# Collision time and elastic collision rule for unequal hard spheres

## Premises and conventions

I consider $N$ classical spheres in unbounded three-dimensional space, seen from an inertial frame. Sphere $i$ has mass $m_i$, diameter $\sigma_i$, centre $\mathbf r_i$ and velocity $\mathbf v_i$. My results hold under five premises.

1. **Free flight.** There is no external force, and two spheres exert no force on each other while they are apart.
2. **Impenetrability.** The distance between the centres of spheres $i$ and $j$ cannot fall below the sum of their radii, which is the mean diameter $s=(\sigma_i+\sigma_j)/2$.
3. **Smooth, instantaneous contact.** A collision leaves the positions unchanged and acts through equal and opposite impulses along the line of centres. Such impulses exert no torque about either centre, so I leave out the spins.
4. **Elasticity.** A collision conserves the translational kinetic energy of the pair.
5. **Separate binary events.** The time interval considered contains finitely many contacts, and no two occur at the same instant.

For one pair I define the relative position and velocity at the time origin $t=0$,

$$\mathbf r=\mathbf r_i-\mathbf r_j,\qquad \mathbf v=\mathbf v_i-\mathbf v_j ,$$

with magnitudes $r$ and $v$. The vector $\mathbf r$ thus points from $j$ to $i$. I abbreviate

$$b=\mathbf r\cdot\mathbf v,\qquad g=r^2-s^2 ,$$

and take the spheres to be apart initially, so that $g>0$. The reduced mass and the centre-of-mass velocity are

$$\mu=\frac{m_im_j}{m_i+m_j},\qquad \mathbf V=\frac{m_i\mathbf v_i+m_j\mathbf v_j}{m_i+m_j}.$$

A subscript $c$ marks a value at contact, and a prime marks a value just after the collision.

## The time of contact

I first suppose that no third sphere intervenes. By premise 1 the separation at time $t$ is $\mathbf r+\mathbf vt$, and by premise 2 the spheres touch when its length equals $s$. I therefore look for the first positive zero of

$$f(t)=|\mathbf r+\mathbf vt|^2-s^2=v^2t^2+2bt+g. \tag{1}$$

The slope at $t=0$ is $2b$, so the spheres approach each other when $b<0$. If $b\ge0$, no term of (1) is negative for $t>0$. Then $f(t)\ge g>0$ and there is no contact. This case includes $v=0$, for which $b$ vanishes.

If $b<0$, then $v>0$ and I can complete the square:

$$f(t)=v^2\left(t+\frac{b}{v^2}\right)^2-\frac{D}{v^2},\qquad D=b^2-v^2(r^2-s^2). \tag{2}$$

The minimum of $f$ lies at the positive time $-b/v^2$ and has the value $-D/v^2$. For $D<0$ this minimum is positive, and the spheres pass without touching. For $D\ge0$ the zeros are

$$t_\pm=\frac{-b\pm\sqrt D}{v^2}.$$

Their product $g/v^2$ is positive, so they have the same sign. Their sum $-2b/v^2$ is positive, so both lie in the future. Between them $f$ is negative, which means overlap: $t_+$ is the time at which the spheres would separate after passing through each other, a motion that premise 2 forbids. The contact is at $t_-$. Hence the pair touches if and only if $b<0$ and $D\ge0$, and it does so at

$$\boxed{\,t_c=\frac{-b-\sqrt D}{v^2}=\frac{r^2-s^2}{-b+\sqrt D}\,} \tag{3}$$

To get the second form I multiply numerator and denominator by $-b+\sqrt D$ and use $b^2-D=v^2g$. Its denominator adds two non-negative numbers, so it avoids the subtraction of the nearly equal numbers $-b$ and $\sqrt D$ that the first form requires when $v^2g\ll b^2$.

To read the condition on $D$ geometrically, I introduce the impact parameter $p=|\mathbf r\times\mathbf v|/v$, the distance of the straight line $\mathbf r+\mathbf vt$ from the origin. Lagrange's identity $|\mathbf r\times\mathbf v|^2=r^2v^2-b^2$ turns the definition of $D$ into

$$D=v^2(s^2-p^2). \tag{4}$$

Thus $D\ge0$ says that the line of relative motion meets a sphere of radius $s$ about the origin. The masses appear nowhere in (3) or (4), and the two diameters enter through their mean.

## The state at contact

At $t_c$ the separation and the unit normal are

$$\mathbf r_c=\mathbf r+\mathbf vt_c,\qquad \mathbf n=\mathbf r_c/s .$$

The relative velocity is still $\mathbf v$, but its scalar product with the separation has changed during the flight. Using (3), I find

$$b_c=\mathbf r_c\cdot\mathbf v=b+v^2t_c=-\sqrt D. \tag{5}$$

With (4), the normal component of the relative velocity just before the collision is then

$$u=\mathbf v\cdot\mathbf n=\frac{b_c}{s}=-v\sqrt{1-\frac{p^2}{s^2}}. \tag{6}$$

It is negative for $D>0$ and zero for the grazing contact $D=0$.

## The collision rule

By premise 3, sphere $i$ receives an impulse $J\mathbf n$ and sphere $j$ the opposite impulse, with a single unknown scalar $J$:

$$\mathbf v_i'=\mathbf v_i+\frac{J}{m_i}\mathbf n,\qquad \mathbf v_j'=\mathbf v_j-\frac{J}{m_j}\mathbf n. \tag{7}$$

The total momentum is conserved for any $J$. So is the total angular momentum, because at contact its change is $(\mathbf r_i-\mathbf r_j)\times J\mathbf n=Js\,\mathbf n\times\mathbf n=0$. The energy must therefore fix $J$. Squaring (7) gives the changes of the two kinetic energies,

$$\Delta K_i=J\,\mathbf v_i\cdot\mathbf n+\frac{J^2}{2m_i},\qquad \Delta K_j=-J\,\mathbf v_j\cdot\mathbf n+\frac{J^2}{2m_j}. \tag{8}$$

I add them and use $1/\mu=1/m_i+1/m_j$:

$$\Delta K=Ju+\frac{J^2}{2\mu}=J\left(u+\frac{J}{2\mu}\right). \tag{9}$$

Premise 4 requires $\Delta K=0$, which has the roots $J=0$ and $J=-2\mu u$. For $D>0$ the first root would leave the spheres approaching at contact, and they would overlap immediately afterwards, against premise 2. For $D=0$ the two roots coincide. In both cases

$$J=-2\mu u=-\frac{2\mu b_c}{s}=\frac{2\mu\sqrt D}{s}. \tag{10}$$

This is non-negative, so the impulse is repulsive, and it vanishes for a grazing contact. I insert (10) into (7), with $\mathbf n=\mathbf r_c/s$ and $\mu/m_i=m_j/(m_i+m_j)$, and obtain the velocity changes

$$\boxed{\,\Delta\mathbf v_i=-\frac{2m_j}{m_i+m_j}\frac{b_c}{s^2}\,\mathbf r_c,\qquad \Delta\mathbf v_j=+\frac{2m_i}{m_i+m_j}\frac{b_c}{s^2}\,\mathbf r_c\,} \tag{11}$$

Exchanging the labels $i$ and $j$ reverses $\mathbf r_c$ and $\mathbf v$ and leaves $b_c$ unchanged. It turns each formula into the other, so the outcome does not depend on the order in which I name the spheres.

Both $b_c$ and $\mathbf r_c$ in (11) are contact values. If I kept the correct normal but put the initial $b$ in place of $b_c$, the impulse would be $-2\mu b/s$, and (9) with (5) would give

$$\Delta K=\frac{2\mu\,b\,(b-b_c)}{s^2}=-\frac{2\mu\,b\,v^2t_c}{s^2}>0. \tag{12}$$

That substitution would create energy in every collision preceded by a flight of nonzero duration.

## Deflection and energy transfer

Subtracting the two equations (7) and using (10), I get

$$\mathbf v'=\mathbf v+\frac{J}{\mu}\mathbf n=\mathbf v-2(\mathbf v\cdot\mathbf n)\,\mathbf n. \tag{13}$$

The relative velocity is reflected in the tangent plane at the point of contact. Its normal component becomes $u'=-u$, while its tangential part and its magnitude stay the same. The angle $\chi$ between $\mathbf v$ and $\mathbf v'$ follows from $\mathbf v\cdot\mathbf v'=v^2-2u^2$ and (6):

$$\cos\chi=\frac{2p^2}{s^2}-1. \tag{14}$$

A head-on collision has $\chi=\pi$ and a grazing one has $\chi=0$.

For the energy passed between the spheres I write $\mathbf v_i=\mathbf V+(\mu/m_i)\mathbf v$ in (8). This gives $\Delta K_i=J\,\mathbf V\cdot\mathbf n+(J/m_i)(\mu u+J/2)$. The last bracket vanishes by (10), which leaves

$$\Delta K_i=-\Delta K_j=J\,\mathbf V\cdot\mathbf n. \tag{15}$$

Sphere $i$ therefore loses energy in a non-grazing collision when the normal component of the centre-of-mass velocity points from $i$ towards $j$.

## The rule as a limit of Hamiltonian motion

I now show that (11) also follows from a continuous potential. For this section I replace premises 2 to 4 by the pair potential $U=\tfrac12k(s-\rho)^2$ for centre distances $\rho<s$, with $U=0$ otherwise. The flight up to $t_c$ is unchanged, and the centre of mass moves uniformly throughout. Because the force is central, the relative motion stays in a plane and conserves its energy and its angular momentum, of magnitude $\ell=\mu vp$.

I take $D>0$, define the overlap $x=s-\rho$ and the frequency $\omega=\sqrt{k/\mu}$, and choose $k$ large enough that $\omega s>|u|$. Energy conservation during the overlap reads

$$\tfrac12\mu\dot x^2+W(x)=\tfrac12\mu u^2,\qquad W(x)=\tfrac12kx^2+\frac{\ell^2}{2\mu}\left[\frac1{(s-x)^2}-\frac1{s^2}\right]. \tag{16}$$

Both terms of $W$ vanish at $x=0$, and neither decreases as $x$ grows. The turning point $x_m$, where $W(x_m)=\mu u^2/2$, therefore satisfies $x_m\le|u|/\omega$. For the same reason $W(x_m)-W(x)\ge k(x_m^2-x^2)/2$ between $0$ and $x_m$. The duration $\tau$ of the overlap, inward and outward together, is thus bounded:

$$\tau=2\int_0^{x_m}\frac{dx}{\sqrt{2[W(x_m)-W(x)]/\mu}}\le\frac2\omega\int_0^{x_m}\frac{dx}{\sqrt{x_m^2-x^2}}=\frac\pi\omega .$$

The line of centres turns at the rate $\ell/(\mu\rho^2)$, and $\rho\ge s-|u|/\omega$. The angle $\varphi$ through which it turns during the overlap obeys

$$\varphi\le\frac{\pi vp}{\omega\,(s-|u|/\omega)^2}.$$

When the spheres separate at $x=0$, equation (16) gives the radial velocity $+|u|$, and conservation of $\ell$ gives the same tangential speed as on entry. As $k\to\infty$, the bounds force $x_m$, $\tau$ and $\varphi$ to zero. The exit then coincides with the entry in time, position and normal direction, and the outgoing relative velocity tends to (13). Together with the constancy of $\mathbf V$, this is the rule (11).

## The event-driven integrator

For $N$ spheres I combine (3) and (11) into a cycle.

1. I assign each pair its time (3), or an infinite time if $b\ge0$ or $D<0$.
2. I advance all centres along straight lines by the smallest of these times.
3. I apply (11) to the pair that is now in contact.
4. I recompute the times of the pairs that contain either collision partner, reduce all other times by the time elapsed, and return to step 2.

No pair touches before the smallest time, so no third sphere intervenes in the flight of the pair selected. Pairs that contain neither partner keep their straight lines, which justifies step 4. The pair that has just collided has $g=0$ and $b=+\sqrt D$. Equation (1) becomes $f=v^2t^2+2\sqrt D\,t$, which is positive for $t>0$, so these two cannot meet again until one of them has collided elsewhere. By induction over the finitely many events of premise 5, the cycle constructs the trajectory without a time step and conserves energy, momentum and angular momentum.

The motion is reversible. If I reverse both velocities just after a collision, the relative velocity $-\mathbf v'$ has the normal component $u$ and is incoming. The reflection (13) is its own inverse and sends it to $-\mathbf v$, while $-\mathbf V$ is unchanged. The pair then retraces its path.

The motion also preserves phase-space volume. The change to centre-of-mass and relative variables has a Jacobian of unit magnitude, and free flight is a shear of unit determinant, so it remains to examine the relative motion across one collision. I label an incoming state with $D>0$ by $\mathbf n$, $t_c$ and $\mathbf v$, so that $\mathbf r=s\mathbf n-\mathbf vt_c$. With $d\Omega$ the element of solid angle of $\mathbf n$, the surface element $s^2d\Omega$ sweeps out a height $|u|\,dt_c$, and

$$d^3r\,d^3v=s^2|u|\,d\Omega\,dt_c\,d^3v .$$

At a fixed time $T$ after the collision the separation is $s\mathbf n+\mathbf v'(T-t_c)$, and the same construction gives the volume element $s^2|u'|\,d\Omega\,dt_c\,d^3v'$. The two elements are equal, because $|u'|=|u|$ and the reflection (13) at fixed $\mathbf n$ has determinant $-1$.

## Numerical illustration: a model Na–K liquid alloy

I model the liquid alloy as a binary hard-sphere mixture with the given masses 22.99 amu for Na and 39.098 amu for K. The diameters are assumed parameters, 3.3 Å for Na and 4.1 Å for K, so the results below belong to this model. I follow three spheres from the following chosen initial state and assume that no other sphere touches them in the interval considered.

| Sphere | Position (Å) | Velocity (Å/ps) |
|---|---|---|
| 1 (Na) | (1.0, 1.0, 1.0) | (5.0, 2.0, 1.0) |
| 2 (K) | (5.5, 3.0, 2.0) | (-2.0, 1.0, 2.0) |
| 3 (Na) | (8.0, 7.0, 2.0) | (-4.0, -1.0, 1.0) |

Equations (2) to (4) give the pair data.

| Pair | $s$ (Å) | $b$ (Å²/ps) | $D$ (Å⁴/ps²) | $p$ (Å) | $t_c$ (ps) |
|---|---|---|---|---|---|
| 1–2 | 3.70 | −32.5 | 467 | 2.13 | 0.214 |
| 1–3 | 3.3 | −81 | −199 | 3.62 | no contact |
| 2–3 | 3.70 | −13 | 92.0 | 1.86 | 0.379 |

All three pairs are approaching. The impact parameter of pair 1–3 is larger than the Na–Na contact distance but smaller than the Na–K one, so using the Na–K value of $s$ for this pair would schedule a spurious contact. The earliest event is the Na–K collision of pair 1–2, for which I take $i=1$ and $j=2$.

At that contact $\mathbf r_c$ = (−3.00, −1.79, −1.21) Å and $b_c$ = −21.6 Å²/ps. The normal relative velocity is $u$ = −5.84 Å/ps, and (14) gives a deflection of 110°. The rule (11) yields the outgoing velocities and kinetic energies.

| Sphere | Velocity after (Å/ps) | Energy before (meV) | Energy after (meV) |
|---|---|---|---|
| 1 (Na) | (-0.97, -1.55, -1.41) | 35.74 | 6.36 |
| 2 (K) | (1.51, 3.09, 3.42) | 18.23 | 47.61 |

The kinetic energy of the pair is 53.98 meV before and after. The Na sphere hands 29.38 meV to the K sphere, in agreement with (15). Using the initial $b$ in place of $b_c$ would instead have added 77.6 meV to the pair, by (12).

Finally I recompute the pairs that involve sphere 3. Pair 1–3 still has $D<0$. Pair 2–3 now has $b$ = −25.5 Å²/ps and $D$ = 470 Å⁴/ps², so (3) gives a further flight of 0.0724 ps. The next event is therefore the collision of the K sphere with the second Na sphere at 0.286 ps after the start, earlier than the 0.379 ps predicted before the K sphere recoiled.

The plot below shows the centre distance minus $s$ for each pair in free flight from the initial state, and for pair 2–3 also with the recoil of the K sphere; the parts below zero continue the straight paths into the overlap that premise 2 forbids. Pair 1–2 reaches zero first, at 0.214 ps, while the curve of pair 1–3 stays positive, with a minimum of 0.32 Å. The recoil puts a kink in the curve of pair 2–3 and brings its contact forward from 0.379 ps to 0.286 ps, which is why step 4 of the cycle recomputes the times.

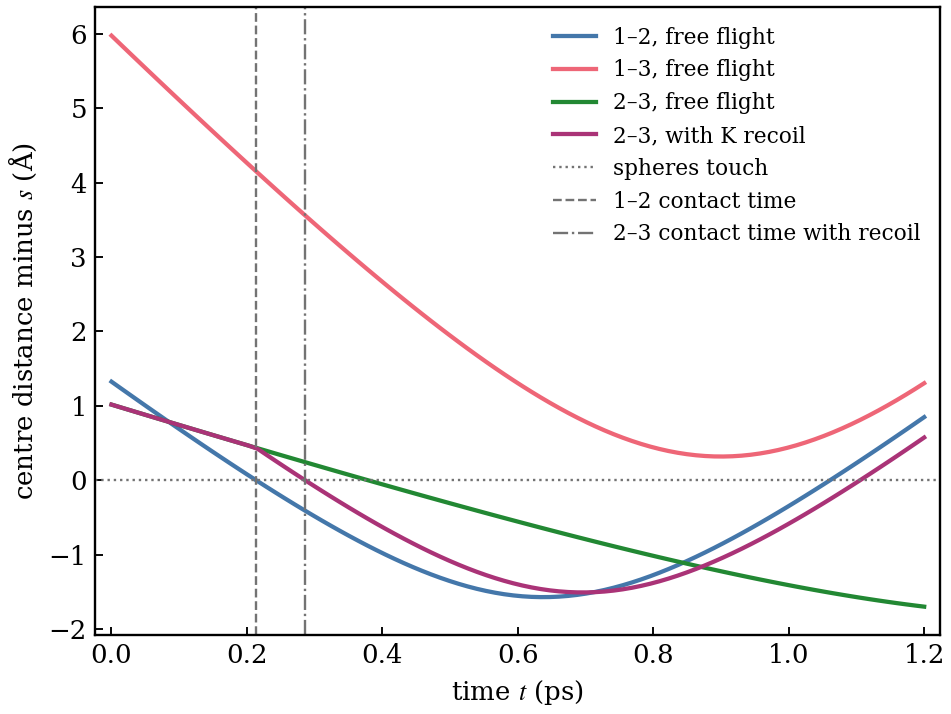

